## Transmission fringes, photon lifetime and Q of a Fabry–Perot cavity

### Premises and conventions

A waveguide of length $L$ ends in two parallel facets with power reflectances $R_1$ and $R_2$, both between 0 and 1. The derivation rests on the following premises.

1. One guided mode carries the light. Its amplitude is normalised so that the squared modulus is the power of the travelling wave, and the time factor is $e^{-i\omega t}$.
2. One pass through the guide multiplies the amplitude by $e^{i\beta L-\alpha L/2}$. Here $\beta$ is the phase constant and $\alpha\ge 0$ is the attenuation coefficient of the *power*, which accounts for the factor $1/2$ in the exponent.
3. Reflection inside the guide multiplies the amplitude by $\sqrt{R_1}$ or $\sqrt{R_2}$, taken real and positive. Each facet conserves power and couples a single outside wave to the mode, so its amplitude transmission factor $t_j$ obeys $|t_j|^2=1-R_j$.
4. Over the frequency range considered, $\alpha$, $R_1$ and $R_2$ are constant and $\beta$ is linear in $\omega$, with slope $d\beta/d\omega=1/v_g=n_g/c$. This defines the group velocity $v_g$ and the group index $n_g$.
5. The response is linear. For the transmission, a monochromatic wave of unit power falls on facet 1 and the steady state has been reached.

### The Airy function

The first wave to leave through facet 2 has crossed the guide once, and its amplitude is $t_1t_2\,e^{i\beta L-\alpha L/2}$. Every later contribution has made one more round trip than its predecessor. A round trip consists of two passes and one reflection at each facet, so it multiplies the amplitude by

$$
\sqrt{R_1R_2}\;e^{-\alpha L}\,e^{2i\beta L}=\rho\,e^{2i\beta L},
\qquad
\rho\equiv\sqrt{R_1R_2}\;e^{-\alpha L}.
$$

Since $R_1R_2<1$ and $\alpha\ge0$, we have $0<\rho<1$, and the geometric series of contributions converges:

$$
a_{\rm out}=t_1t_2\,e^{i\beta L-\alpha L/2}\sum_{m=0}^{\infty}\left(\rho\,e^{2i\beta L}\right)^m
=\frac{t_1t_2\,e^{i\beta L-\alpha L/2}}{1-\rho\,e^{2i\beta L}} .
$$

The squared modulus of the denominator follows from $\cos 2\beta L=1-2\sin^2\beta L$:

$$
\left|1-\rho e^{2i\beta L}\right|^2=1-2\rho\cos 2\beta L+\rho^2=(1-\rho)^2+4\rho\sin^2\beta L .
$$

The transmitted fraction of the power is therefore

$$
T=\frac{K}{(1-\rho)^2+4\rho\sin^2\beta L},
\qquad K=(1-R_1)(1-R_2)\,e^{-\alpha L}. \tag{1}
$$

By premise 4, $K$ and $\rho$ are constant over the range considered, so the frequency dependence enters through $\beta$ alone.

### Fringe ratio and loss

The denominator of (1) is smallest at $\beta L=q\pi$ with integer $q$, and largest midway between two such values. Hence

$$
T_{\max}=\frac{K}{(1-\rho)^2},\qquad T_{\min}=\frac{K}{(1+\rho)^2},\qquad
r\equiv\frac{T_{\max}}{T_{\min}}=\left(\frac{1+\rho}{1-\rho}\right)^2 .
$$

The factor $K$ has cancelled, so the ratio $r$ can be formed from relative intensities. Because $1-\rho>0$, the positive root is $\sqrt r=(1+\rho)/(1-\rho)$. Multiplying out gives $\sqrt r-1=\rho(\sqrt r+1)$, and therefore

$$
\rho=\frac{\sqrt r-1}{\sqrt r+1},
\qquad
\alpha=\frac1L\ln\frac{\sqrt{R_1R_2}}{\rho}. \tag{2}
$$

The second relation is the definition of $\rho$ solved for $\alpha$. Known reflectances and a known length thus turn a fringe ratio into an attenuation coefficient.

### Free spectral range

Neighbouring maxima differ by $\pi$ in $\beta L$. With $\Delta\beta=\Delta\omega/v_g$ from premise 4, their separation in angular frequency is $\Delta\omega=\pi v_g/L$. Division by $2\pi$ gives the free spectral range

$$
\Delta\nu_{\rm FSR}=\frac{v_g}{2L}=\frac{c}{2n_gL}. \tag{3}
$$

The group index appears here because the spacing depends on the change of $\beta$ with frequency.

### Finesse

Dividing numerator and denominator of (1) by $(1-\rho)^2$ puts the Airy function in the form

$$
T=\frac{T_{\max}}{1+(2\mathcal F/\pi)^2\sin^2\beta L},
\qquad
\mathcal F=\frac{\pi\sqrt\rho}{1-\rho}. \tag{4}
$$

The parameter $\mathcal F$ is called the finesse in this section. Its relation to the fringe width follows from the half-maximum condition. Setting $T=T_{\max}/2$ requires $4\rho\sin^2\beta L=(1-\rho)^2$. The half-maximum points around the fringe at $q\pi$ are thus $\beta L=q\pi\pm x_h$, with

$$
\sin x_h=\frac{1-\rho}{2\sqrt\rho}.
$$

A real $x_h$ requires $1-\rho\le2\sqrt\rho$. In terms of $s=\sqrt\rho$ this reads $s^2+2s-1\ge0$, so $s\ge\sqrt2-1$ and $\rho\ge3-2\sqrt2$. By (2), the same condition is $r\ge2$: the minimum must reach down to half the maximum.

When the condition holds, the full width at half maximum is $2x_h$ on the scale of $\beta L$, and the fringe spacing on that scale is $\pi$. The ratio of spacing to width is

$$
\mathcal F_h=\frac{\pi}{2x_h}=\frac{\pi}{2\arcsin\!\big[(1-\rho)/(2\sqrt\rho)\big]} . \tag{5}
$$

As $\rho\to1$ the argument of the arcsine tends to zero, where $\arcsin u/u\to1$, and $\mathcal F_h/\mathcal F\to1$. At smaller $\rho$ the two differ. The derivative of $\arcsin u$ exceeds 1 for $0<u<1$, so $\arcsin u>u$ and $\mathcal F_h<\mathcal F$.

### Photon lifetime

Now remove the incident wave. A field that keeps its spatial form while it decays must reproduce itself after a round trip at its own complex frequency:

$$
\rho\,e^{2i\beta(\omega)L}=1 .
$$

No real $\omega$ satisfies this condition, because the left side then has modulus $\rho<1$. Let $\omega_q$ be the real frequency of a transmission maximum, $\beta(\omega_q)L=q\pi$. Continuing the linear law of premise 4 to complex $\omega$, with $\alpha$ and the reflectances still constant, gives

$$
e^{2i(\omega-\omega_q)L/v_g}=\frac1\rho .
$$

The solution whose real part is $\omega_q$ is

$$
\omega=\omega_q-\frac{i\,v_g}{2L}\ln\frac1\rho .
$$

With the time factor $e^{-i\omega t}$, the amplitude decays at the rate $(v_g/2L)\ln(1/\rho)$. The stored energy is quadratic in the amplitude and decays at twice this rate. Writing the energy as $U(t)=U(0)\,e^{-t/\tau_p}$ defines the photon lifetime $\tau_p$, and

$$
\frac1{\tau_p}=\frac{v_g}{L}\ln\frac1\rho .
$$

From the definition of $\rho$, $\ln(1/\rho)=\alpha L+\tfrac12\ln[1/(R_1R_2)]$. Hence

$$
\frac1{\tau_p}=v_g\left(\alpha+\frac1{2L}\ln\frac1{R_1R_2}\right). \tag{6}
$$

The second term in the bracket is the mirror loss $\alpha_m$, the facet loss expressed as a loss per unit length. The result agrees with an energy balance. In the round-trip time $2L/v_g$, equation (6) predicts the factor $e^{-2L/(v_g\tau_p)}=R_1R_2\,e^{-2\alpha L}=\rho^2$, which is the product of two reflectances and two single-pass power factors.

### Quality factor and linewidth

The quality factor is defined as

$$
Q=\omega_q\,\frac{\text{stored energy}}{\text{power lost}} .
$$

For exponential decay the power lost is $-dU/dt=U/\tau_p$, and so

$$
Q=\omega_q\tau_p . \tag{7}
$$

To find the linewidth that belongs to this $Q$, write $\theta=2\beta L$ and $a=\ln(1/\rho)$, so that $\rho e^{i\theta}=e^{-(a-i\theta)}$. Bringing the fraction below to a real denominator shows that

$$
\frac{1-\rho^2}{|1-\rho e^{i\theta}|^2}
=\operatorname{Re}\frac{1+\rho e^{i\theta}}{1-\rho e^{i\theta}}
=\operatorname{Re}\coth\frac{a-i\theta}{2}.
$$

The partial-fraction expansion $\coth z=\sum_m 1/(z+i\pi m)$, summed symmetrically over all integers $m$, applies because $\operatorname{Re}z=a/2>0$. Taking the real part term by term gives

$$
\frac{1-\rho^2}{(1-\rho)^2+4\rho\sin^2(\theta/2)}
=\sum_{m=-\infty}^{\infty}\frac{2a}{a^2+(\theta-2\pi m)^2}. \tag{8}
$$

The Airy function is thus a sum of equal Lorentzians, one for each resonance, under the linear law for $\beta$. Each has a full width at half maximum of $2a$ in $\theta$. Since $d\omega=(v_g/2L)\,d\theta$, its width in angular frequency is

$$
\Delta\omega_L=\frac{v_g a}{L}=\frac1{\tau_p},
\qquad\text{so that}\qquad
Q=\frac{\omega_q}{\Delta\omega_L}.
$$

The linewidth that corresponds to the lifetime is that of one Lorentzian component. The ratio of the free spectral range to this linewidth is

$$
\mathcal F_L=\frac{2\pi}{2a}=\frac{\pi}{\ln(1/\rho)} . \tag{9}
$$

The three ratios can be ordered. With $\rho=e^{-a}$, equation (4) becomes $\mathcal F=\pi/[2\sinh(a/2)]$, and $\sinh(a/2)>a/2$ for $a>0$. Together with the inequality below (5), this gives

$$
\mathcal F_h<\mathcal F<\mathcal F_L
$$

wherever a half-maximum width exists with $\rho<1$. All three approach $\pi/a$ as $a\to0$. The width of the summed fringe is therefore larger than $1/\tau_p$, and dividing $\omega_q$ by that width gives a value below $Q$, namely

$$
Q_h=Q\,\frac{\mathcal F_h}{\mathcal F_L}.
$$

### Numerical illustration: a cleaved GaAs cavity

Consider a GaAs waveguide of length $L=$ 300 µm with cleaved facets of equal reflectance $R_1=R_2=$ 0.32. Let a transmission scan at 300 K give a ratio $r=$ 2.8 between a maximum and the neighbouring minimum. The maximum lies 0.05 eV below the band gap, for which the compiled 300 K value is 1.42 eV (Wing 2021). The photon energy is then 1.37 eV, and $\omega_q=$ 2.08 × 10¹⁵ s⁻¹. The group index is an assumed model parameter, $n_g=$ 4. The frequencies, widths, lifetime and quality factors below rest on it and belong to this model cavity.

**Loss.** Equation (2) gives $\rho=$ 0.252. For equal facets $\sqrt{R_1R_2}=R_1$, so the attenuation coefficient is

$$
\alpha=\frac1L\ln\frac{R_1}{\rho},
$$

which evaluates to 7.98 cm⁻¹. The mirror loss is $\alpha_m=\ln(1/R_1)/L=$ 38.0 cm⁻¹. It exceeds $\alpha$, so the facets account for the larger part of the energy decay.

**Fringes.** Equation (3) gives a free spectral range of 125 GHz. Since $r>2$, the half-maximum width exists. The three ratios and the linewidths obtained by dividing the free spectral range by them are as follows.

| Quantity | Ratio | $\Delta\nu_{\rm FSR}$ / ratio (GHz) |
|---|---|---|
| $\mathcal F_h$, from the full width of the fringe | 1.87 | 66.9 |
| $\mathcal F$, the Airy parameter | 2.11 | 59.3 |
| $\mathcal F_L$, from one Lorentzian component | 2.28 | 54.8 |

**Lifetime and Q.** Equation (6) gives $\tau_p=$ 2.90 ps, and equation (7) gives $Q=$ 6040. Dividing $\omega_q$ by the full width of the fringe would instead give $Q_h=$ 4950. At this value of $\rho$ the neighbouring Lorentzians overlap enough to separate the two results, and the energy decay is described by $Q$.

The round-trip factor $\rho$ is varied from just above the threshold $3-2\sqrt2$ towards 1, and the curves show $\mathcal F/\mathcal F_L$ and $\mathcal F_h/\mathcal F_L=Q_h/Q$, which depend on $\rho$ alone. Both ratios rise towards 1 as $\rho$ grows, with $\mathcal F_h/\mathcal F_L$ the lower of the two throughout. At the vertical line, which marks the GaAs cavity with $\rho=$ 0.252, the lower curve gives $Q_h/Q=$ 0.820.

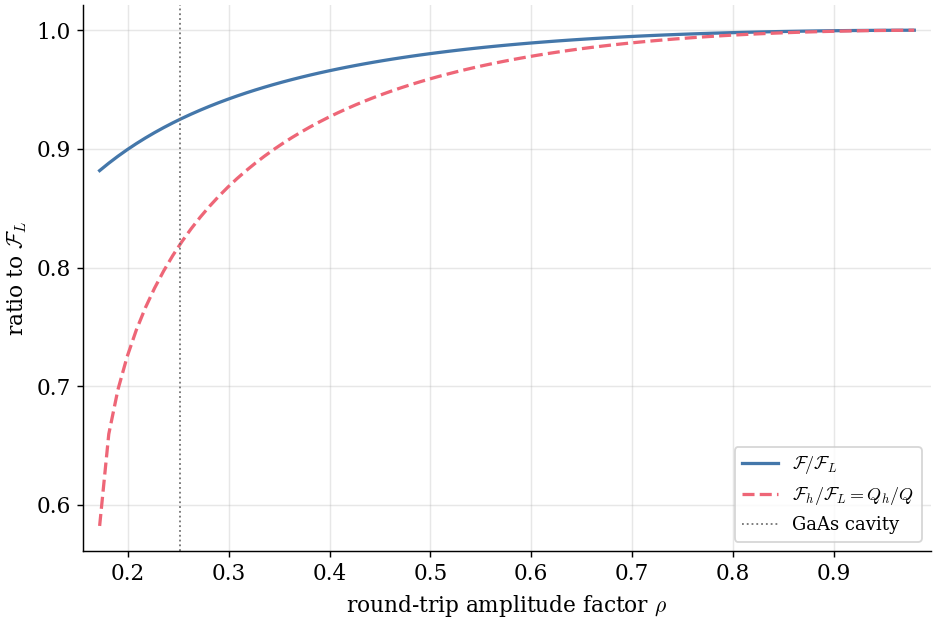

